Dear colleague,

Three electrical readings and the terminal temperature fix a whisker's melting temperature and Lorenz number without knowledge of its size. Take these data, made up for the exercise and rounded, for a tin whisker in vacuum, of length l = 0.5 mm and diameter d = 2.0 µm, between board terminals at T₀ = 398 K:

Resistance in the small-current limit: R₀ = 28.5 Ω
Steady current at fusing: Iₘ = 2.87 mA
Voltage as that current is reached: Vₘ = 96.3 mV

My model is a uniform wire of area A = πd²/4, with both ends at T₀ and a temperature T that is constant over each cross-section. Its resistivity is ρ = cT and its thermal conductivity κ = L₀/c, so it obeys the Wiedemann–Franz law κρ = L₀T. Radiation, Thomson heat and contact resistance are omitted. Fusing means that the hottest point reaches the melting temperature Tₘ. The unknowns are the constants c, L₀ and Tₘ; their inferred values describe this model, not real tin.

With x measured from the midpoint, the steady heat balance at direct current I is

κ d²T/dx² + (I/A)²cT = 0.

For 0 ≤ θ < π/2, the solution meeting the end conditions is

T(x) = T₀ cos(2θx/l)/cos θ, where θ = (l/2)Ic/(A√L₀).

Its maximum, T₀/cos θ, lies at the midpoint. Melting therefore begins at θₘ = arccos(T₀/Tₘ), that is, at

Iₘ = (2/l)(A√L₀/c) arccos(T₀/Tₘ).

Integrating the field ρI/A along the wire gives V = 2(T₀√L₀) tan θ. Since R₀ = cT₀l/A, we also have IR₀ = 2θT₀√L₀. Their ratio at fusing contains θₘ alone:

q = Vₘ/(IₘR₀) = (tan θₘ)/θₘ.

The right side runs from 1 to infinity over the allowed interval, with logarithmic slope

g = d ln q/d ln θₘ = 2θₘ/sin(2θₘ) − 1 > 0,

so any q > 1 has a unique root. Your readings give q = 1.177 and θₘ = 0.662 rad, whence

Tₘ = T₀/cos θₘ = 505 K,
L₀ = [IₘR₀/(2θₘT₀)]² = 2.4 × 10⁻⁸ V²/K²,
c = R₀A/(T₀l) = 4.5 × 10⁻¹⁰ Ω·m/K.

How does the ratio q single out one melting temperature? The curve shows q = (tan θₘ)/θₘ against Tₘ, with θₘ = arccos(T₀/Tₘ) and the terminals held at T₀ = 398 K; it is the same for every l, d, c and L₀. It rises steadily from 1 at Tₘ = T₀, so it meets your value q = 1.177 only once, at Tₘ = 505 K.

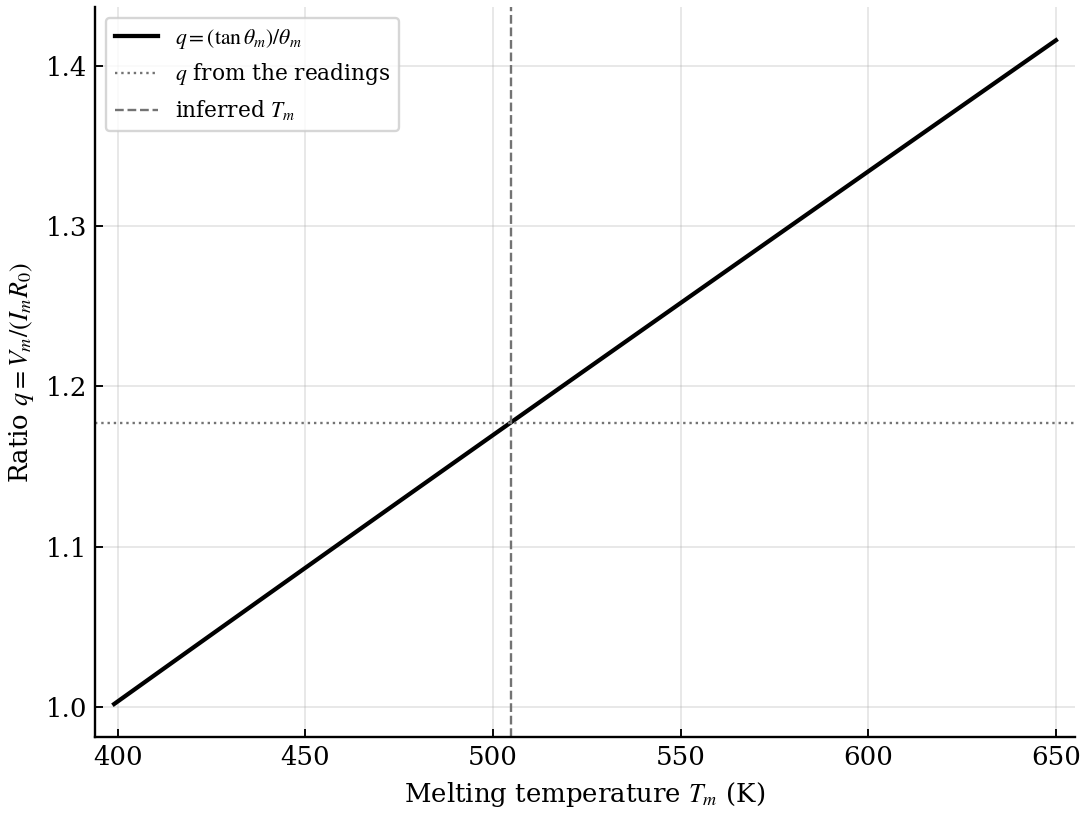

For the errors, let δy denote a small relative change of y, and work to first order. Then δq = δVₘ − δIₘ − δR₀ and δθₘ = δq/g. Logarithmic differentiation of the three results gives

δTₘ = δT₀ + a(δVₘ − δIₘ − δR₀), where a = (θₘ tan θₘ)/g,
δL₀ = 2(1 + 1/g)(δIₘ + δR₀) − (2/g)δVₘ − 2δT₀,
δc = δR₀ + 2δd − δl − δT₀.

Here a = 1.41, 2(1 + 1/g) = 7.47 and 2/g = 5.47.

Give the data independent standard uncertainties of 0.5 % for each electrical reading, 1 K for T₀, 5 % for d and 2 % for l. The contributions then add in quadrature, giving 6 K for Tₘ, 6.0 % for L₀ and 10 % for c. The electrical readings dominate the first two uncertainties, and the diameter dominates the third.

A voltmeter gain error shared by R₀ and Vₘ is instead correlated: δR₀ = δVₘ. It cancels in q and leaves Tₘ unchanged, while shifting L₀ by twice, and c by once, that relative error.

Yours,
A colleague in theory